Dear colleague,

Bath sweeping across the mouth of a deep resist trench turns over a stack of eddies inside it, and, far below the mouth, each eddy is weaker than the one above by a fixed factor. The five problems below derive that factor and the eddy spacing, and then find how deep convection can outweigh diffusion of an additive in your nickel mould trench.

The premises are these. The trench is long, so the flow is two-dimensional. The bath is an incompressible Newtonian liquid of constant viscosity in steady creeping flow. The resist walls are rigid and satisfy no slip. For the mode analysis the trench is infinitely deep. I measure $x$ across the trench from its mid-plane and $y$ downwards from the mouth; the walls stand at $x=\pm w/2$. The streamfunction $\psi$ is defined by
\begin{equation}
u_x=\frac{\partial\psi}{\partial y},\qquad u_y=-\frac{\partial\psi}{\partial x}.
\end{equation}

\section*{Problem 1: Which decaying flows fit between the walls?}

A shear flow crosses the mouth in the $x$ direction, and the geometry is symmetric about $x=0$. Find the condition on $s$ for a flow that decays as $e^{-sy/w}$.

\textbf{Solution.} Creeping flow balances viscous force against the pressure gradient. Taking the curl removes the pressure and leaves
\begin{equation}
\nabla^4\psi=0 .
\end{equation}
On each wall $\psi$ is constant, because no fluid passes through it. The flow dies out at great depth, so incompressibility makes the net flux through every horizontal section zero. The two wall constants are therefore equal, and I set them to zero. No slip adds $\partial\psi/\partial x=0$ at both walls.

Symmetry selects the parity. Reflection in $x=0$ reverses the shear, and a change of sign of all velocities restores it. The equations are linear and their solution for a given drive is unique, so the flow equals its reflected and reversed copy. Hence $u_x$ is even in $x$, $u_y$ is odd, and $\psi$ is even.

Now try $\psi=\phi(x)e^{-ky}$ with complex $k$ and $\mathrm{Re}\,k>0$; the real part is taken at the end. The biharmonic equation becomes
\begin{equation}
\left(\frac{d^2}{dx^2}+k^2\right)^2\phi=0,\qquad \phi=A\cos kx+Bx\sin kx ,
\end{equation}
where the second expression is the general even solution. With $a=w/2$ the wall conditions read
\begin{equation}
\begin{pmatrix}\cos ka & a\sin ka\\ -k\sin ka & \sin ka+ka\cos ka\end{pmatrix}
\begin{pmatrix}A\\B\end{pmatrix}=0 .
\end{equation}
The determinant is $\sin ka\cos ka+ka=\frac12(\sin 2ka+2ka)$. A non-zero flow needs it to vanish. With $s=2ka=kw$,
\begin{equation}
s+\sin s=0 .
\end{equation}
Writing $\xi=2x/w$ and $\kappa=s/2$, the matching profile is, up to a constant,
\begin{equation}
f(\xi)=\sin\kappa\,\cos\kappa\xi-\xi\cos\kappa\,\sin\kappa\xi .
\end{equation}

\section*{Problem 2: Which mode reaches deepest?}

Find the root of $s+\sin s=0$ with the smallest positive real part.

\textbf{Solution.} Put $s=p+iq$ with $p>0$. The real and imaginary parts are
\begin{equation}
p+\sin p\cosh q=0,\qquad q+\cos p\sinh q=0 .
\end{equation}
A real root would need $p=-\sin p$, which is impossible because $|\sin p|<p$ for $p>0$. So $q\neq0$. Roots come in conjugate pairs, and both members describe the same real flows, so take $q>0$.

The second equation gives $\cos p=-q/\sinh q$, which lies between $-1$ and 0. The first makes $\sin p$ negative. Therefore
\begin{equation}
p=(2n+1)\pi+\theta,\qquad \theta=\arccos\frac{q}{\sinh q},\qquad n=0,1,2,\dots
\end{equation}
with $0<\theta<\pi/2$. What remains is one real equation,
\begin{equation}
F_n(q)=\sin\theta\cosh q-\theta-(2n+1)\pi=0 .
\end{equation}
Since $\cos\theta\cosh q=q\coth q$, its slope is
\begin{equation}
\frac{dF_n}{dq}=\frac{d\theta}{dq}\,(q\coth q-1)+\sin\theta\sinh q .
\end{equation}
Here $\theta$ grows with $q$, because $q/\sinh q$ falls, and $q\coth q>1$, because $\tanh q<q$. The slope is positive. As $q$ runs from 0 to infinity, $F_n$ climbs from $-(2n+1)\pi$ to infinity and crosses zero once. Each $n$ thus supplies one root, and the intervals of $p$ for different $n$ do not overlap. The smallest real part belongs to $n=0$:
\begin{equation}
s=p+iq,\qquad p=4.212,\qquad q=2.251.
\end{equation}
From here on, $p$ and $q$ denote these two numbers.

I take the flow in the trench to be a superposition of the decaying modes, with a non-zero coefficient for $n=0$. The next mode has real part 10.71. Relative to the first, its amplitude shrinks by a factor of 665 for each trench width of depth. Far below the mouth the flow therefore tends to
\begin{equation}
\psi=\mathrm{Re}\left[C f(\xi)\,e^{-sy/w}\right],
\end{equation}
where the complex constant $C$ is set by the flow at the mouth.

\section*{Problem 3: How are the eddies spaced, and how fast do they weaken?}

Find the spacing and the strength ratio of successive eddies. Show also that a streamline running from wall to wall separates each eddy from the next.

\textbf{Solution.} Move down by $\Lambda=\pi w/q$. The exponential acquires the factor
\begin{equation}
e^{-s\Lambda/w}=e^{-\pi p/q}\,e^{-i\pi}=-e^{-\pi p/q}.
\end{equation}
This factor is real, so it passes through the real part, and at every $x$
\begin{equation}
\psi(x,y+\Lambda)=-e^{-\pi p/q}\,\psi(x,y).
\end{equation}
The pattern repeats with its sign reversed, which means that neighbouring eddies turn in opposite senses. The spacing and the strength ratio are
\begin{equation}
\frac{\Lambda}{w}=\frac{\pi}{q}=1.40,\qquad e^{\pi p/q}=358.
\end{equation}
The same ratio holds for streamfunction and velocity at corresponding points.

For the separating streamlines I need $f\neq0$ between the walls. The profile is even, so $0\le\xi<1$ is enough. There $\mathrm{Re}f$ starts at 1.46 and ends at zero on the wall. The numerical integral of $|\mathrm{Re}f'|$ from 0 to 1 equals this total drop, so $\mathrm{Re}f'$ does not change sign. $\mathrm{Re}f$ falls steadily and stays positive up to the wall. The phase $\arg f$ can then be chosen continuous and between $-\pi/2$ and $\pi/2$, and
\begin{equation}
\psi=|Cf|\,e^{-py/w}\cos\left(\frac{qy}{w}-\arg C-\arg f\right).
\end{equation}
The zeros of the cosine lie on the curves
\begin{equation}
y_m(\xi)=\frac{w}{q}\left[\arg C+\arg f(\xi)+\left(m+\tfrac12\right)\pi\right],
\end{equation}
with integer $m$. At the wall $f$ has a double zero with $f''(1)=-2\kappa\cos^2\kappa\neq0$, so $\arg f$ has a limit there and each curve reaches both walls.

Each curve is a streamline, so the velocity normal to it is zero. In this steady flow an uncharged additive crosses from one eddy to the next by diffusion, with no contribution from convection.

\section*{Problem 4: How deep does stirring matter?}

An uncharged additive has diffusion coefficient $D$, and the bath has kinematic viscosity $\nu$. Define a stirring depth from the ratio of convection to diffusion, and bound it within the creeping-flow premise.

\textbf{Solution.} On the mid-plane $u_y=0$ by symmetry, and the deep flow gives
\begin{equation}
u_x(0,y)=U_0e^{-py/w}\cos\left(\frac{qy}{w}-\delta\right),\qquad U_0=\frac{|s\,C f(0)|}{w},
\end{equation}
with $\delta$ a constant phase. Note that $U_0$ is the amplitude of the leading mode continued up to $y=0$; it is not the full speed at the mouth. The zeros of the cosine are the eddy centres, and they too are spaced by $\Lambda$.

The additive concentration $c$ obeys $\mathbf u\cdot\nabla c=D\nabla^2c$. Measure lengths in $w$ and velocities in the local envelope $U_0e^{-py/w}$. The convective term then carries the P\'eclet number
\begin{equation}
\mathrm{Pe}(y)=\frac{U_0w}{D}\,e^{-py/w}.
\end{equation}
I define the stirring depth $y_*$ by $\mathrm{Pe}(y_*)=1$. For $U_0w>D$,
\begin{equation}
y_*=\frac{w}{p}\ln\frac{U_0w}{D}.
\end{equation}
The depth grows with the logarithm of the speed. A tenfold faster flow adds $(w/p)\ln10$, which is 0.547 trench widths.

Scaled in the same way at the mouth, the inertia term carries the Reynolds number $\mathrm{Re}_0=U_0w/\nu$. I adopt $\mathrm{Re}_0\le1$ as the condition for creeping flow. Since $U_0w/D=\mathrm{Re}_0\,\nu/D$, it follows for $\nu>D$ that
\begin{equation}
y_*\le y_{\max}=\frac{w}{p}\ln\frac{\nu}{D}.
\end{equation}
The speed has dropped out. In units of the trench width, the limit depends on the bath through $\nu/D$ alone.

\section*{Problem 5: Your nickel mould trench}

The trench is $w=50\ \mu\mathrm{m}$ wide and $H=200\ \mu\mathrm{m}$ deep. For a model bath, assume $\nu=2\ \mathrm{mm^2/s}$, an additive with $D=500\ \mu\mathrm{m^2/s}$, and a leading-mode amplitude $U_0=1\ \mathrm{mm/s}$. Find the eddy spacing, the stirring depth and its limit.

\textbf{Solution.} I use the leading mode throughout and leave out the effect of the floor, so a value quoted at depth $H$ belongs to an infinitely deep trench of the same width. The assumed amplitude gives $\mathrm{Re}_0=0.0250$, which meets the creeping-flow condition.

\textit{Eddies.} The spacing is
\begin{equation}
\Lambda=\frac{\pi w}{q}=69.8\ \mu\mathrm{m}.
\end{equation}
The depth holds $H/\Lambda=2.87$ spacings. The leading mode therefore places two or three eddy centres between mouth and floor level, depending on the phase $\delta$. Each eddy is weaker than the one above by the factor 358. At depth $H$ the speed envelope has fallen to 0.0481 nm/s.

\textit{Stirring depth.} The P\'eclet number of the leading mode at the mouth is $U_0w/D=100$, so
\begin{equation}
y_*=\frac{w}{p}\ln\frac{U_0w}{D}=54.7\ \mu\mathrm{m}.
\end{equation}
Pumping ten times faster moves this depth down by 27.3 $\mu$m.

\textit{Limit.} The largest amplitude that satisfies $\mathrm{Re}_0\le1$ is $\nu/w=40$ mm/s. It gives
\begin{equation}
y_{\max}=\frac{w}{p}\ln\frac{\nu}{D}=98.4\ \mu\mathrm{m}.
\end{equation}
To bring $\mathrm{Pe}=1$ down to depth $H$, the formula would require
\begin{equation}
U_0=\frac{D}{w}\,e^{pH/w}=208\ \mathrm{m/s},
\end{equation}
which exceeds the creeping-flow limit and so lies outside the model.

Setting $\mathrm{Pe}(y_*)=1$ fixes the stirring depth, and the figure shows this step for three leading-mode amplitudes $U_0$, with $w=50\ \mu\mathrm{m}$ and $D=500\ \mu\mathrm{m^2/s}$ held fixed. The depth at which $\mathrm{Pe}(y)$ falls to 1 moves only from 54.7 $\mu$m to 98.4 $\mu$m as $U_0$ rises from 1 mm/s to the creeping-flow limit of 40 mm/s. Below $y_{\max}$ all three curves lie under $\mathrm{Pe}=1$.

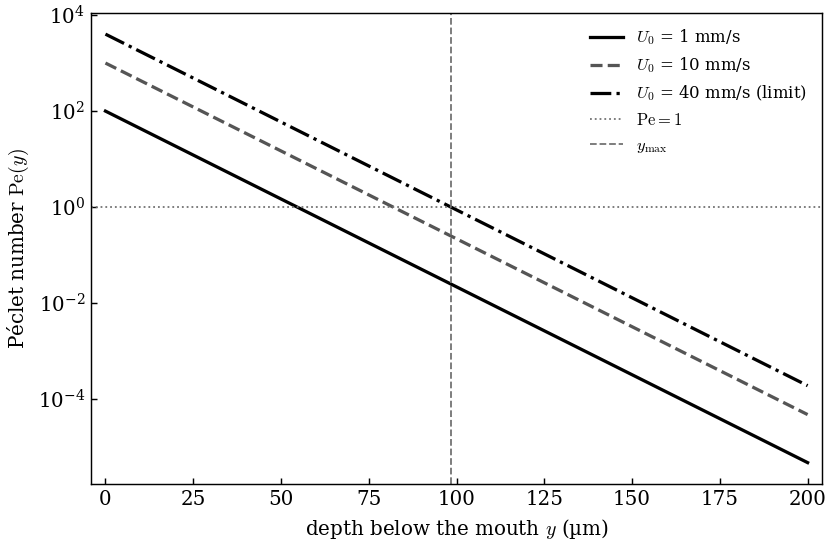

For the planning of your plating run, this divides the trench in two. At any flow speed allowed by the model, the lowest 102 $\mu$m have $\mathrm{Pe}<1$, and the additive supply there is governed by diffusion. The boundary sits at a depth of 1.97 trench widths, while your trench is 4 widths deep. With the same bath, a trench of any other width has its boundary at the same multiple of that width.